# Least-squares tensor hypercontraction and quartic MP2 exchange

## 1. Premises and notation

Atomic units are used throughout.

**P1.** The reference is a closed-shell Hartree–Fock determinant with real, orthonormal, canonical orbitals $\varphi_p$ of energies $\varepsilon_p$. There are $o$ occupied orbitals $i,j$ and $v$ virtual orbitals $a,b$. The highest occupied level lies strictly below the lowest virtual level.

**P2.** The interaction $W(\mathbf r-\mathbf r')$ is real and even. The integrals

$$V_{ia,jb}=(ia|jb)=\iint\varphi_i(\mathbf r)\varphi_a(\mathbf r)\,W(\mathbf r-\mathbf r')\,\varphi_j(\mathbf r')\varphi_b(\mathbf r')\,d\mathbf r\,d\mathbf r'$$

then form a symmetric matrix on *pair space*, the $ov$-dimensional space with index $ia$ and the Euclidean scalar product. Matrices carry the Frobenius norm, $\|A\|^2=\operatorname{tr}A^{\mathsf T}A$.

**P3.** There are $M$ grid points $\mathbf r_P$ with nonzero scale factors $\lambda_P$. The collocation matrix $X_p^P=\lambda_P\varphi_p(\mathbf r_P)$ is held fixed.

**P4.** The counts $o$, $v$ and $M$ are proportional to a system size $N$. Cost means the number of multiplications with dense matrices. Inverting or diagonalising an $M\times M$ matrix costs $O(M^3)$.

Under P1 the second-order Møller–Plesset (MP2) energy is the sum of a direct and an exchange term, $\mathcal E=\mathcal E_D+\mathcal E_X$:

$$\mathcal E_D=-2\sum_{iajb}\frac{V_{ia,jb}^2}{\Delta_{iajb}},\qquad \mathcal E_X=\sum_{iajb}\frac{V_{ia,jb}V_{ib,ja}}{\Delta_{iajb}}.\tag{1}$$

Here $\Delta_{iajb}=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j$ lies in an interval $[\Delta_{\min},\Delta_{\max}]$, and $\Delta_{\min}>0$ is twice the orbital gap.

## 2. The least-squares problem

Tensor hypercontraction represents the integrals as

$$\tilde V_{ia,jb}=\sum_{PQ}X_i^PX_a^P\,Z_{PQ}\,X_j^QX_b^Q.\tag{2}$$

Define the $ov\times M$ matrix $Y_{ia,P}=X_i^PX_a^P$. Its column $y_P$ is the pair-space vector belonging to point $P$. Then $\tilde V=YZY^{\mathsf T}$, which is linear in the core $Z$. The quantity to minimise is

$$f(Z)=\|V-YZY^{\mathsf T}\|^2.$$

Introduce the metric $S=Y^{\mathsf T}Y$ and the contracted integrals $E=Y^{\mathsf T}VY$, both symmetric and $M\times M$. In $S$ the sums over $i$ and $a$ separate:

$$S_{PQ}=\Big(\sum_iX_i^PX_i^Q\Big)\Big(\sum_aX_a^PX_a^Q\Big).\tag{3}$$

So $S$ is the elementwise product of the occupied and virtual Gram matrices of the grid. It costs $O((o+v)M^2)$.

**Normal equations.** Write $R=V-YZY^{\mathsf T}$ and change $Z$ by an arbitrary matrix $\eta$. Expanding the square gives

$$f(Z+\eta)=\|R\|^2-2\operatorname{tr}(Y\eta^{\mathsf T}Y^{\mathsf T}R)+\|Y\eta Y^{\mathsf T}\|^2.$$

Cycle the trace and use $Y^{\mathsf T}RY=E-SZS$:

$$f(Z+\eta)=f(Z)-2\operatorname{tr}\big[\eta^{\mathsf T}(E-SZS)\big]+\|Y\eta Y^{\mathsf T}\|^2.\tag{4}$$

If $E-SZS\ne0$, a small positive multiple of it, taken as $\eta$, lowers $f$. If it vanishes, no $\eta$ lowers $f$, because the last term is non-negative. Hence $Z$ is a global minimiser if and only if

$$SZS=E.\tag{5}$$

**Independent columns.** Since $z^{\mathsf T}Sz=\|Yz\|^2$, the matrices $S$ and $Y$ have the same kernel. So $S$ is invertible when the $y_P$ are linearly independent, and the minimiser is then unique:

$$Z=S^{-1}ES^{-1}.\tag{6}$$

**Dependent columns.** Let $S^+$ be the pseudoinverse, which inverts the nonzero eigenvalues of $S$ and keeps the zero ones. Then $S^+S=SS^+$ is the orthogonal projector onto the complement of $\ker Y$, so $YS^+S=Y$. The choice

$$Z=S^+ES^+\tag{7}$$

gives $SZS=(SS^+Y^{\mathsf T})V(YS^+S)=E$ and solves (5). By (4), any other minimiser differs from it by an $\eta$ with $Y\eta Y^{\mathsf T}=0$. The fitted integrals are therefore unique even when the core is not. Equation (7) contains (6), and its $Z$ is symmetric.

**Cost of the fit.** Given $E$, equation (7) costs $O(N^3)$. Forming $E$ from a stored $V$ through the product $VY$ costs $o^2v^2M=O(N^5)$. If the integrals are supplied as $V=\Lambda\Lambda^{\mathsf T}$ with $O(N)$ columns in $\Lambda$, then $E=(Y^{\mathsf T}\Lambda)(Y^{\mathsf T}\Lambda)^{\mathsf T}$ costs $O(N^4)$.

## 3. The fit is an orthogonal projection

Insert (7) into (2):

$$\tilde V=\Pi V\Pi,\qquad \Pi=YS^+Y^{\mathsf T}.\tag{8}$$

The matrix $\Pi$ is symmetric, and $\Pi^2=YS^+SS^+Y^{\mathsf T}=\Pi$. Its range lies in the span of the $y_P$, and $\Pi Y=YS^+S=Y$. So $\Pi$ is the orthogonal projector onto that span.

Idempotence and cyclicity give $\operatorname{tr}(\tilde V\tilde V)=\operatorname{tr}(V\Pi V\Pi)=\operatorname{tr}(V\tilde V)$. The residual $V-\tilde V$ is thus orthogonal to $\tilde V$. Also $\operatorname{tr}(V\tilde V)=\operatorname{tr}(ZY^{\mathsf T}VY)=\operatorname{tr}(ZE)$. By Pythagoras' theorem,

$$f_{\min}=\|V\|^2-\|\tilde V\|^2=\|V\|^2-\operatorname{tr}(ZE).\tag{9}$$

Four consequences follow.

1. **The scale factors drop out.** Changing $\lambda_P$ rescales $y_P$ and leaves the span, hence $\Pi$ and $\tilde V$, unchanged.
2. **Positivity is inherited.** If $V$ is positive semidefinite, then $z^{\mathsf T}\tilde Vz=(\Pi z)^{\mathsf T}V(\Pi z)\ge0$.
3. **Adding points cannot raise $f_{\min}$.** The old core, padded with zeros, is admissible on the larger grid.
4. **The fit is exact if and only if the range of $V$ lies in the span of the $y_P$.** In that case $\Pi V=V$, and transposition gives $V\Pi=V$. Conversely, $V=\Pi V\Pi$ has its range inside that of $\Pi$.

## 4. Separating the denominator

From here on, (1) is evaluated with $\tilde V$ in both factors. The denominator couples all four orbital indices. Since $\Delta>0$, it has a Laplace representation, which is replaced by a quadrature with $n_t$ nodes $t_k\ge0$ and weights $w_k$:

$$\frac1\Delta=\int_0^\infty e^{-\Delta t}\,dt\;\approx\;q(\Delta)=\sum_{k=1}^{n_t}w_k\,e^{-\Delta t_k}.\tag{10}$$

**P5.** The rule satisfies $|\Delta\,q(\Delta)-1|\le\delta$ on $[\Delta_{\min},\Delta_{\max}]$.

A rule with error $\delta$ on $[1,r]$ has the same error on $[\Delta_{\min},r\Delta_{\min}]$ once its nodes and weights are divided by $\Delta_{\min}$. So if $\Delta_{\max}/\Delta_{\min}$ stays bounded as $N$ grows, $n_t$ can be held fixed.

The energies become

$$\mathcal E_D^q=-2\sum_kw_kJ(t_k),\qquad \mathcal E_X^q=\sum_kw_kK(t_k),\tag{11}$$

with

$$J(t)=\sum_{iajb}\tilde V_{ia,jb}^2\,e^{-\Delta_{iajb}t},\qquad K(t)=\sum_{iajb}\tilde V_{ia,jb}\tilde V_{ib,ja}\,e^{-\Delta_{iajb}t}.$$

Choose $\mu$ in the middle of the gap and absorb the exponential into the collocation:

$$\xi_i^P=X_i^P\,e^{(\varepsilon_i-\mu)t/2},\qquad \xi_a^P=X_a^P\,e^{-(\varepsilon_a-\mu)t/2}.$$

Replacing $X$ by $\xi$ in (2), with $Z$ unchanged, multiplies each integral by $e^{-\Delta t/2}$; the constant $\mu$ cancels. Each orbital index occurs twice in $J$ and twice in $K$. Each orbital sum therefore produces one of the symmetric matrices

$$G^{\mathrm o}_{PQ}=\sum_i\xi_i^P\xi_i^Q,\qquad G^{\mathrm v}_{PQ}=\sum_a\xi_a^P\xi_a^Q.\tag{12}$$

Together they cost $(o+v)M^2$ per node.

## 5. The direct term is cubic

Write the first factor of $J$ with points $P,Q$ and the second with $P',Q'$:

$$J=\sum_{PQP'Q'}Z_{PQ}Z_{P'Q'}\sum_{iajb}(\xi_i^P\xi_a^P\xi_j^Q\xi_b^Q)(\xi_i^{P'}\xi_a^{P'}\xi_j^{Q'}\xi_b^{Q'}).$$

Both $i$ and $a$ join $P$ to $P'$. Both $j$ and $b$ join $Q$ to $Q'$. With the elementwise product $\bar S_{PQ}=G^{\mathrm o}_{PQ}G^{\mathrm v}_{PQ}$, which reduces to $S$ at $t=0$,

$$J=\sum_{PQP'Q'}Z_{PQ}\,\bar S_{QQ'}\,Z_{Q'P'}\,\bar S_{P'P}=\operatorname{tr}\big[(Z\bar S)^2\big].\tag{13}$$

The product $Z\bar S$ costs $M^3$, and the trace of its square a further $M^2$. With (12), **the direct term costs $O(N^3)$ per node.**

## 6. The exchange term is quartic

In $K$ the second factor has $a$ and $b$ interchanged:

$$K=\sum_{PQP'Q'}Z_{PQ}Z_{P'Q'}\sum_{iajb}(\xi_i^P\xi_a^P\xi_j^Q\xi_b^Q)(\xi_i^{P'}\xi_b^{P'}\xi_j^{Q'}\xi_a^{Q'}).$$

Now $i$ joins $P$ to $P'$, $a$ joins $P$ to $Q'$, $j$ joins $Q$ to $Q'$, and $b$ joins $Q$ to $P'$:

$$K=\sum_{PQP'Q'}Z_{PQ}\,Z_{P'Q'}\,G^{\mathrm o}_{PP'}\,G^{\mathrm v}_{PQ'}\,G^{\mathrm o}_{QQ'}\,G^{\mathrm v}_{QP'}.\tag{14}$$

The six matrices occupy the six different pairs of the four indices, so no two of them merge into an elementwise product. Summing over any one index leaves an array in the other three, at a cost $O(M^4)$.

To reduce (14) to matrix products, reopen one occupied sum, $G^{\mathrm o}_{QQ'}=\sum_j\xi_j^Q\xi_j^{Q'}$. At fixed $j$ the sums over $Q$ and $Q'$ decouple:

$$K=\sum_j\sum_{PP'}G^{\mathrm o}_{PP'}\Big(\sum_QZ_{PQ}\,\xi_j^Q\,G^{\mathrm v}_{QP'}\Big)\Big(\sum_{Q'}Z_{P'Q'}\,\xi_j^{Q'}\,G^{\mathrm v}_{Q'P}\Big).$$

The two brackets are the same matrix with its indices transposed. Hence

$$K=\sum_j\sum_{PP'}G^{\mathrm o}_{PP'}\,H^j_{PP'}\,H^j_{P'P},\qquad H^j_{PP'}=\sum_QZ_{PQ}\,\xi_j^Q\,G^{\mathrm v}_{QP'}.\tag{15}$$

Using (12) for $G^{\mathrm v}$, the work for each $j$ falls into three steps:

1. Form $\Theta^j_{Pb}=\sum_QZ_{PQ}\,(\xi_j^Q\xi_b^Q)$, at a leading cost $vM^2$.
2. Form $H^j_{PP'}=\sum_b\Theta^j_{Pb}\,\xi_b^{P'}$, at a cost $vM^2$.
3. Accumulate the sum over $P,P'$ in (15), at a cost $2M^2$.

The leading total is $2ovM^2$, so **the exchange term costs $O(N^4)$ per node.** Each $H^j$ is discarded after use, so the storage is $O(N^2)$.

## 7. Error bounds

For a pair-space matrix $A$ define $A^\pm_{ia,jb}=\tfrac12(A_{ia,jb}\pm A_{ib,ja})$. The swap $a\leftrightarrow b$ leaves $\Delta$ and $A^+$ unchanged and reverses the sign of $A^-$. Sums of $A^+A^-/\Delta$ therefore vanish. The numerator of (1) is

$$A_{ia,jb}\,(2A_{ia,jb}-A_{ib,ja})=(A^+)^2+4(A^+A^-)+3(A^-)^2,$$

with the indices $ia,jb$ understood on the right. Thus

$$\mathcal E[A]=-\sum_{iajb}\frac{(A^+)^2+3(A^-)^2}{\Delta}\equiv-\langle A,A\rangle_*.\tag{16}$$

This defines a positive definite scalar product. In particular the fitted energy is non-positive on any grid.

**Fit error.** Since $\|A^+\|^2+\|A^-\|^2=\|A\|^2$, we have $\langle A,A\rangle_*\le3\|A\|^2/\Delta_{\min}$. Write the energy difference as $\mathcal E[\tilde V]-\mathcal E[V]=\langle V-\tilde V,V+\tilde V\rangle_*$. Apply the Cauchy–Schwarz inequality, and use $\|\tilde V\|\le\|V\|$ from (9):

$$\big|\mathcal E[\tilde V]-\mathcal E[V]\big|\le\frac{3}{\Delta_{\min}}\|V-\tilde V\|\,\|V+\tilde V\|\le\frac{6\,\|V\|\sqrt{f_{\min}}}{\Delta_{\min}}.\tag{17}$$

**Quadrature error.** The function $q(\Delta)$ is also unchanged by the swap, so (16) holds with $q$ in place of $1/\Delta$. All terms have one sign, and by P5 each changes by at most a fraction $\delta$. Hence $|\mathcal E^q[\tilde V]-\mathcal E[\tilde V]|\le\delta\,|\mathcal E[\tilde V]|$.

## 8. A model in which the form is exact

Take $L$ points $x_m$ on a line with spacing $h$, and the sinc functions

$$\chi_m(x)=\frac{\sqrt h}{2\pi}\int_{-\pi/h}^{\pi/h}e^{\mathrm i\kappa(x-x_m)}\,d\kappa=\frac{\sqrt h\,\sin[\pi(x-x_m)/h]}{\pi(x-x_m)}.$$

They obey $\chi_m(x_n)=\delta_{mn}/\sqrt h$. Parseval's theorem shows that they are orthonormal and, with $\theta=\kappa h$, gives the kinetic matrix

$$T_{mn}=\frac1{4\pi h^2}\int_{-\pi}^{\pi}\theta^2\cos[(m-n)\theta]\,d\theta=\begin{cases}\dfrac{\pi^2}{6h^2},&m=n,\\\dfrac{(-1)^{m-n}}{h^2(m-n)^2},&m\ne n.\end{cases}$$

The interaction is the soft-Coulomb function $W(x)=(x^2+s^2)^{-1/2}$. Unit positive charges at positions $c_\alpha$ give the potential $U_m=-\sum_\alpha W(x_m-c_\alpha)$.

**P6.** The model Hamiltonian is defined by evaluating all potential-energy integrals with the grid rule $\int dx\to h\sum_m$.

Then $(mm'|nn')=\delta_{mm'}\delta_{nn'}W_{mn}$ with $W_{mn}=W(x_m-x_n)$. Expand the orbitals as $\varphi_p=\sum_mX_p^m\chi_m$. The coefficients $X_p^m=\sqrt h\,\varphi_p(x_m)$ are a collocation matrix in the sense of P3. They are the eigenvectors of the closed-shell Fock matrix

$$F_{mn}=T_{mn}+\delta_{mn}\Big(U_m+2\sum_lW_{ml}D_{ll}\Big)-W_{mn}D_{mn},\qquad D_{mn}=\sum_iX_i^mX_i^n.\tag{18}$$

Transforming the integrals to orbitals gives

$$(ia|jb)=\sum_{mn}X_i^mX_a^m\,W_{mn}\,X_j^nX_b^n.\tag{19}$$

This is (2) with $M=L$ and $Z=W$, so the form is exact for the model. It follows that $E=SWS$ on the full grid, at cubic cost. For a subset of the points, $S$ and $E$ are the corresponding principal submatrices.

**The full-grid metric is singular.** Keep all $v=L-o$ virtual orbitals. By completeness their Gram matrix is $\delta_{mn}-D_{mn}$, so (3) reads $S_{mn}=D_{mn}(\delta_{mn}-D_{mn})$. Idempotence of $D$ gives $D_{mm}=\sum_nD_{mn}^2$, and therefore

$$z^{\mathsf T}Sz=\tfrac12\sum_{mn}D_{mn}^2\,(z_m-z_n)^2.\tag{20}$$

The constant vector lies in the kernel. Equivalently $\sum_my_m=0$, which is the orthogonality of occupied and virtual orbitals.

Suppose that every $D_{m,m+1}$ is nonzero. Then (20) vanishes for constant vectors and for no others, so $S^+S=C$ with $C_{mn}=\delta_{mn}-1/L$. Equation (7) returns $Z=CWC$. This core gives the same integrals as $W$, because $YC=Y$.

**Proper subsets.** A constant vector that vanishes at an omitted point is zero. So $S$ is invertible on every proper subset, and (6) applies. Omit the last point and substitute $y_L=-\sum_{P<L}y_P$ into (19). The result has the form (2) with

$$Z_{PQ}=W_{PQ}-W_{PL}-W_{LQ}+W_{LL},\qquad P,Q<L.\tag{21}$$

Its residual is zero, so by uniqueness it is the core (6). Thus $L-1$ points already reproduce all the integrals.

## 9. Numerical illustration

The assumed model is a chain of four unit charges and four electrons, with an assumed spacing of 2 bohr and an assumed softening $s$ = 1 bohr. The assumed basis has $L=15$ sinc functions with $h$ = 0.8 bohr, centred on the chain. Hence $o=2$, $v=13$, and pair space has dimension 26.

Sixteen cycles of building and diagonalising (18), started from the eigenvectors of $T+\tfrac12\operatorname{diag}U$, leave $\|FD-DF\|$ = 8 × 10⁻⁹ hartree. The denominators run from $\Delta_{\min}$ = 1.12 to $\Delta_{\max}$ = 15.3 hartree. All $D_{m,m+1}$ are nonzero. The full-grid metric has one zero eigenvalue, and the others lie between 0.00361 and 0.235.

The table applies (6) to nested grids: the central 9, 11 and 13 points, then all points but the last. Energies are in hartree and use the denominators of (1).

| $M$ | $\sqrt{f_{\min}}/\lVert V\rVert$ | $\mathcal E_D$ | $\mathcal E_X$ | $\mathcal E$ |
|---|---|---|---|---|
| 9 | 0.318 | -0.06007 | 0.02407 | -0.03600 |
| 11 | 0.158 | -0.07058 | 0.03067 | -0.03991 |
| 13 | 0.0476 | -0.07608 | 0.03407 | -0.04202 |
| 14 | 0 | -0.07695 | 0.03458 | -0.04237 |
| no fit | – | -0.07695 | 0.03458 | -0.04237 |

The residual falls as points are added, and the energy errors obey (17). At $M=14$ the fitted core equals (21). Its first element is $Z_{11}$ = 1.82 hartree, against $W_{11}$ = 1 hartree.

For the quadrature, substitute $u=e^{-\Delta_{\min}t}$ in (10) and use the five-point Gauss–Legendre rule on $[0,1]$, with nodes $u_k$ and weights $g_k$. This gives $t_k=-\ln u_k/\Delta_{\min}$ and $w_k=g_k/(\Delta_{\min}u_k)$. On the 14-point grid, (13) and (15) yield, in atomic units:

| $k$ | $t_k$ | $w_k$ | $J(t_k)$ | $K(t_k)$ |
|---|---|---|---|---|
| 1 | 0.04303 | 0.1113 | 0.06779 | 0.06044 |
| 2 | 0.2350 | 0.2786 | 0.04419 | 0.03943 |
| 3 | 0.6208 | 0.5095 | 0.02092 | 0.01877 |
| 4 | 1.313 | 0.9288 | 0.006551 | 0.005965 |
| 5 | 2.740 | 2.262 | 8.363 × 10⁻⁴ | 7.869 × 10⁻⁴ |

Equation (11) then gives $\mathcal E_D^q$ = -0.07699 hartree from the cubic contraction and $\mathcal E_X^q$ = 0.03460 hartree from the quartic one. Their sum, -0.04239 hartree, differs from the model's MP2 energy by a fraction 4.8 × 10⁻⁴. The fit has zero residual on this grid, so the difference is the error of the five-node quadrature.

The error of the rule peaks below $2\Delta_{\min}$, stays small from there to $10\Delta_{\min}$ and grows negative beyond, as the plot of $\Delta\,q(\Delta)-1$ between $\Delta_{\min}$ = 1.12 and $\Delta_{\max}$ = 15.3 hartree shows for the five tabulated nodes. It vanishes at $\Delta=n\Delta_{\min}$ for $n=1,\dots,10$, where the integrand is a polynomial in $u$ that the rule integrates exactly. By (16), the relative error of the energy, 4.8 × 10⁻⁴, is an average of this curve with non-negative weights; it is marked by the horizontal line.

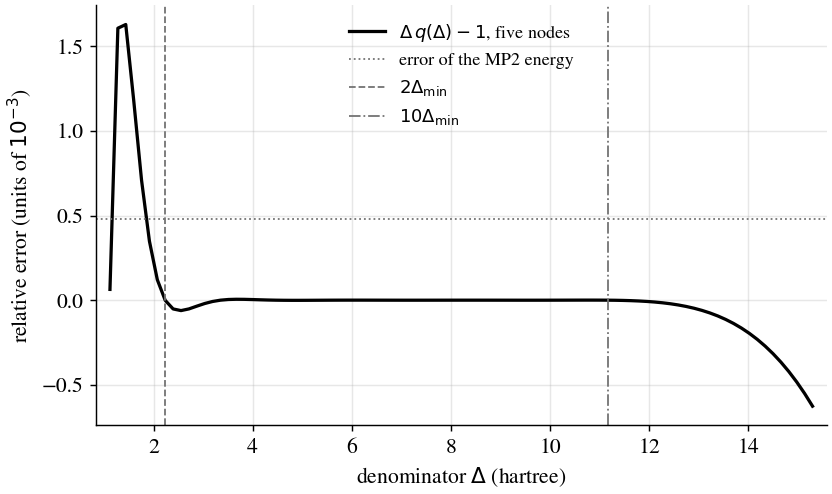

